# Notes: reading the critical thickness of $\mathrm{Si_{0.5}Ge_{0.5}}$ on Si(001) from relaxed layers

I want the critical thickness $h_c$ of a $\mathrm{Si_{0.5}Ge_{0.5}}$ layer on Si(001) without growing a series that brackets it. My data are residual strains of layers that have already relaxed. The unknowns are the two constants of the dislocation energy balance. Once I have them, a Lambert function gives $h_c$, and the same constants set the largest misfit for which a critical thickness exists.

## Readings

The readings below are made for this exercise and rounded as data are. The misfit $f$ is the magnitude of the in-plane strain of a fully coherent layer, and $\varepsilon$ is the magnitude of the in-plane strain left after relaxation. Both refer to the relaxed alloy, so a coherent layer has $\varepsilon=f$.

| Layer | Thickness $h_i$ (nm) | Residual strain $\varepsilon_i$ (%) |
|---|---:|---:|
| 1 | 6.0 | 1.41 |
| 2 | 24.0 | 0.48 |
| 3 | 12.0 | 0.83 |

The coherent misfit reads $f=$ 2.00 %. The standard deviations are 0.01 % for each residual strain, 0.1 nm for each thickness and 0.01 % for the misfit. I take all errors as independent and the three layers as having reached equilibrium. Layers 1 and 2 fix the constants; I hold layer 3 back as a test.

## Energy balance

Two orthogonal arrays of misfit dislocations lie in the interface, each with spacing $p$. With $b_e$ the in-plane edge component of the Burgers vector, each array relieves the strain

$$f-\varepsilon=\frac{b_e}{p}.$$

I use linear elasticity with a biaxial modulus $M$, so the elastic energy per area is $Mh\varepsilon^2$. The dislocation length per area is $2/p$. For the energy per length I take $K\ln(\alpha h/b)$, where $b$ is the Burgers length and $\alpha$ is a core parameter. This energy is taken as independent of $p$, which leaves out interaction between the lines. The total energy per area is then

$$E(\varepsilon)=Mh\varepsilon^2+\frac{2(f-\varepsilon)}{b_e}\,K\ln\frac{\alpha h}{b},\qquad 0\le\varepsilon\le f .$$

Its derivative vanishes at

$$\varepsilon_{\rm eq}(h)=\frac{A}{h}\ln\frac{\alpha h}{b},\qquad A=\frac{K}{Mb_e}.$$

$E$ is a convex parabola in $\varepsilon$. If $0\le\varepsilon_{\rm eq}<f$, the minimum lies at $\varepsilon_{\rm eq}$ and the layer contains dislocations. If $\varepsilon_{\rm eq}\ge f$, the minimum lies at the end point $\varepsilon=f$ and the layer is coherent. I apply the model where the line energy is positive, that is for $h>b/\alpha$.

The strain data see $\alpha$ and $b$ through their ratio, so I write $\beta=\alpha/b$ and

$$S(h)=A\ln(\beta h),\qquad \varepsilon_i h_i=S(h_i).$$

The product of strain and thickness is therefore a straight line in $\ln h$.

## Where the critical thickness sits

The boundary between coherent and dislocated layers obeys $\varepsilon_{\rm eq}(h)=f$, which is

$$h=\frac{A}{f}\ln\frac{\alpha h}{b}.$$

To solve it I set $w=-fh/A$. The equation becomes $\ln(\beta h)=-w$, so $\beta h=e^{-w}$. Since also $\beta h=-\beta Aw/f$, I get

$$we^{w}=-\frac{f}{\beta A}=-\frac{fb}{\alpha A}.$$

This is the defining equation of the Lambert function. For an argument between $-1/e$ and 0 it has two real solutions, $W_0>-1$ and $W_{-1}<-1$. To choose between them I look at the slope

$$\frac{d\varepsilon_{\rm eq}}{dh}=\frac{A\,[1-\ln(\beta h)]}{h^2}.$$

The curve rises up to $h_*=e/\beta$ and falls beyond it. Its maximum is

$$f_{\max}=\frac{\beta A}{e}=\frac{\alpha A}{e\,b}.$$

For $f<f_{\max}$ the curve crosses the level $f$ twice. Between the crossings $\varepsilon_{\rm eq}>f$, and the coherent layer has the lower energy. Beyond the upper crossing $\varepsilon_{\rm eq}<f$, and dislocations lower the energy. Growth through the upper crossing is thus the onset of relaxation. There $\ln(\beta h)>1$, hence $w<-1$, and

$$h_c=-\frac{A}{f}\,W_{-1}\!\left(-\frac{fb}{\alpha A}\right).$$

At $f=f_{\max}$ the two crossings merge at $h_*$. The equation still has a solution, but the interval of coherent layers has shrunk to a point. For $f>f_{\max}$ there is no real solution: within this continuum model, dislocations lower the energy at every $h>b/\alpha$.

## Inverting the two readings

With $s_i=\varepsilon_i h_i$ and $\Lambda=\ln(h_2/h_1)$, subtracting $s_1=S(h_1)$ from $s_2=S(h_2)$ removes $\beta$:

$$A=\frac{s_2-s_1}{\Lambda},\qquad \beta=\frac{1}{h_1}\exp\frac{s_1}{A}.$$

The products are $s_1=$ 0.08460 nm and $s_2=$ 0.1152 nm. They give

- $A=$ 0.0221 nm,
- $\beta=$ 7.70 nm⁻¹.

To turn $\beta$ into the core parameter I need a Burgers length. I use an assumed value $b=$ 0.38 nm, which gives $\alpha=\beta b=$ 2.93. A different $b$ would rescale $\alpha$ in proportion. It would leave $A$, $h_c$ and $f_{\max}$ unchanged, because these depend on $\beta$ and not on $b$ separately.

The Lambert argument is $-f/(\beta A)=$ −0.1177, which lies between $-1/e$ and 0. The lower branch gives $W_{-1}=$ −3.348, and therefore

$$h_c=-\frac{A}{f}W_{-1}$$

equals 3.69 nm. The other branch gives 0.149 nm, the lower end of the coherent interval. All three layers are thicker than $h_c$, in agreement with their residual strains below $f$.

Thickness $h$ is varied here on a logarithmic scale, with $A$ and $\beta$ held at their inferred values and the coherent misfit at $f=$ 2.00 %. The curve $\varepsilon_{\rm eq}(h)$ lies above the level $f$ only between the crossings at 0.149 nm and $h_c=$ 3.69 nm, which bound the coherent interval. Beyond $h_c$ it falls through the readings of layers 1 and 2, and layer 3, which was not used in the inversion, lies close to it.

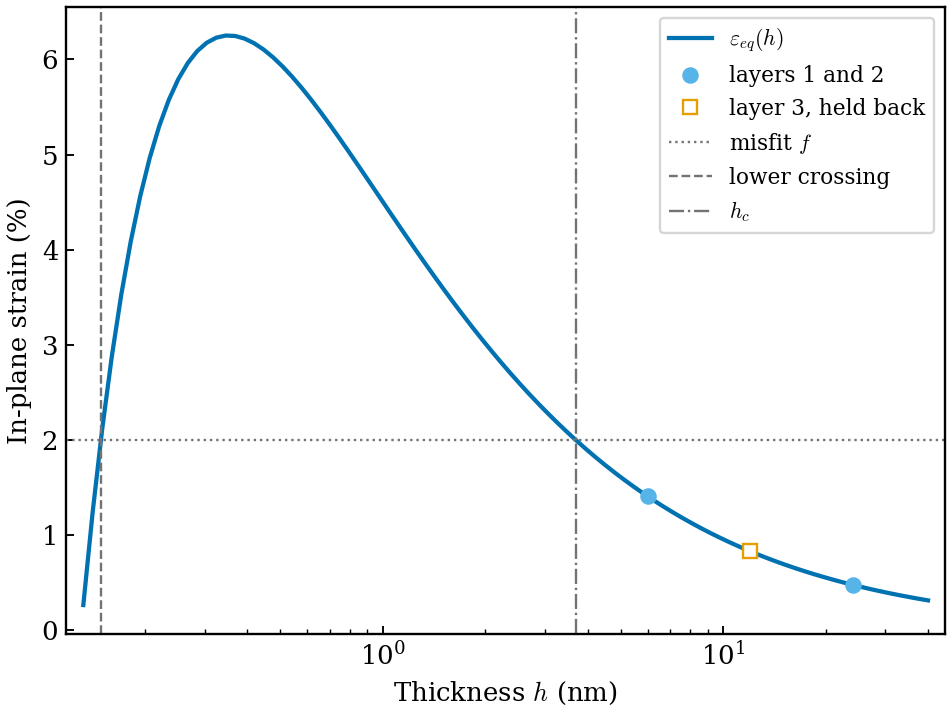

The misfit limit is $f_{\max}=$ 6.25 %, reached at $h_*=$ 0.353 nm.

## The layer I held back

The inferred constants predict a residual strain of 0.833 % at $h_3$, against the reading of 0.83 %. Whether this is agreement depends on the error of the difference, so I need the error propagation first.

## How errors travel

I could differentiate $A$, $\beta$ and the Lambert function one after another. It is shorter to follow the line $S(h)$ itself. Let $\delta S(h)$ be the change of the inferred line at a fixed $h$. Varying $S(h_i)=\varepsilon_i h_i$ gives

$$\delta S(h_i)+\frac{A}{h_i}\,\delta h_i=h_i\,\delta\varepsilon_i+\varepsilon_i\,\delta h_i .$$

The error that reading $i$ puts on the line is therefore

$$r_i\equiv\delta S(h_i)=h_i\,\delta\varepsilon_i+\left(\varepsilon_i-\frac{A}{h_i}\right)\delta h_i .$$

The subtraction in the bracket matters: a wrong thickness shifts the product $\varepsilon_i h_i$, but it also shifts the place on the line where that product is entered.

Because $S$ is linear in $\ln h$, so is $\delta S$. Two values fix it everywhere:

$$\delta S(h)=(1-t)\,r_1+t\,r_2,\qquad t(h)=\frac{\ln(h/h_1)}{\Lambda}.$$

The slope follows from the difference of these two values. The core parameter, the misfit limit and the critical thickness each follow from a condition on the line at one particular thickness.

**Slope.** From the difference of the two ends, $\delta A=(r_2-r_1)/\Lambda$.

**Core parameter.** The line crosses zero at $h_0=1/\beta$. Varying $S(h_0)=0$ gives $\delta S(h_0)+A\,\delta\ln h_0=0$. With $b$ held fixed,

$$\delta\ln\alpha=\delta\ln\beta=\frac{(1-t_0)r_1+t_0r_2}{A},\qquad t_0=-\frac{s_1}{s_2-s_1}.$$

**Misfit limit.** Here $f_{\max}=S(h_*)/h_*$, and the derivative of $S(h)/h$ vanishes at $h_*$. The shift of $h_*$ drops out to first order. With $f_{\max}h_*=A$,

$$\delta\ln f_{\max}=\frac{(1-t_*)r_1+t_*r_2}{A},\qquad t_*=t_0+\frac1\Lambda .$$

**Critical thickness.** Varying $fh_c=S(h_c)$ gives

$$\left(f-\frac{A}{h_c}\right)\delta h_c=(1-t_c)r_1+t_cr_2-h_c\,\delta f,\qquad t_c=t(h_c).$$

Since $A/h_c=-f/W_{-1}$, the bracket on the left is $f(1+1/W_{-1})$, which is positive on this branch.

The three positions are $t_0=$ −2.76, $t_*=$ −2.04 and $t_c=$ −0.350. Layer 1 sits at $t=0$ and layer 2 at $t=1$, so all three results are extrapolations to thinner layers, with $h_c$ the closest to the data.

## Error budget

For independent errors I add the contributions in quadrature. Each entry is the magnitude of one contribution, for one standard deviation of the reading.

| Source | In $h_c$ (nm) | In $\ln\alpha$ |
|---|---:|---:|
| Strain of layer 1 | 0.058 | 0.10 |
| Thickness of layer 1 | 0.10 | 0.18 |
| Strain of layer 2 | 0.060 | 0.30 |
| Thickness of layer 2 | 0.0097 | 0.049 |
| Coherent misfit | 0.026 | 0 |
| Total | 0.13 | 0.37 |

The largest entries differ between the columns. For $h_c$ I should improve the thickness of the thin layer; for $\alpha$, the strain of the thick one.

To first order in the errors, the inferred constants are

- $A=$ 0.0221 nm with standard deviation 0.0020 nm,
- $\ln\alpha=$ 1.07 with standard deviation 0.37.

One standard deviation in $\ln\alpha$ spans values of $\alpha$ from 2.0 to 4.2, at the assumed $b$.

## A trap: the two constants are correlated

It is tempting to put the separate errors of $A$ and $\alpha$ into the formula for $h_c$. But both come from the same readings. With $\sigma_1$ and $\sigma_2$ the standard deviations of $r_1$ and $r_2$, their covariance is

$$\operatorname{cov}(A,\ln\alpha)=\frac{-(1-t_0)\sigma_1^2+t_0\sigma_2^2}{\Lambda A}.$$

Since $t_0<0$, both terms are negative: a steeper line goes with a smaller $\alpha$. The correlation coefficient is −0.991.

In terms of the constants, the variation of $h_c$ reads

$$f\left(1+\frac1{W_{-1}}\right)\delta h_c=\ln(\beta h_c)\,\delta A+A\,\delta\ln\alpha-h_c\,\delta f .$$

The first two terms have positive coefficients, so the negative covariance makes them partly cancel. Dropping it would give a standard deviation of 0.74 nm for $h_c$, which is 5.6 times the value in the budget. The pair $(A,\alpha)$ therefore has to be passed on with its covariance, or replaced by the readings themselves.

## Test with layer 3

The difference between the measured and the predicted product is $D=\varepsilon_3h_3-S(h_3)$. The same linearisation gives

$$\delta D=r_3-(1-t_3)r_1-t_3r_2,\qquad t_3=t(h_3).$$

I find $D=$ −3.0 × 10⁻⁴ nm with a standard deviation of 0.0019 nm. The magnitude of $D$ is below one standard deviation, so layer 3 is consistent with the logarithmic law.

## Distance from the misfit limit

The error of $h_c$ contains the factor

$$\frac{1}{1+1/W_{-1}}=\frac{W_{-1}}{1+W_{-1}},$$

which is 1.43 here. To see what it does near the limit, I put $W_{-1}=-(1+\delta)$ with $\delta>0$. The Lambert equation becomes

$$\frac{f}{f_{\max}}=(1+\delta)e^{-\delta}=1-\frac{\delta^2}{2}+O(\delta^3),$$

so $\delta\simeq\sqrt{2(1-f/f_{\max})}$ as $f\to f_{\max}$. The factor equals $(1+\delta)/\delta$ and diverges as the inverse square root of the distance to the limit. The linear error formula then requires ever smaller data errors, because the two crossings are about to merge.

For the present layer $f/f_{\max}=$ 0.320. The logarithm $\ln(f_{\max}/f)$ is 1.14, with a standard deviation of 0.28 that includes the error of $f$. The layer is thus 4.1 standard deviations inside the range where a critical thickness exists.

## Result

Within the stated equilibrium model, the readings give $h_c=$ 3.69 nm with a standard deviation of 0.13 nm. The misfit limit is $f_{\max}=$ 6.25 %, with a standard deviation of 0.28 in its logarithm.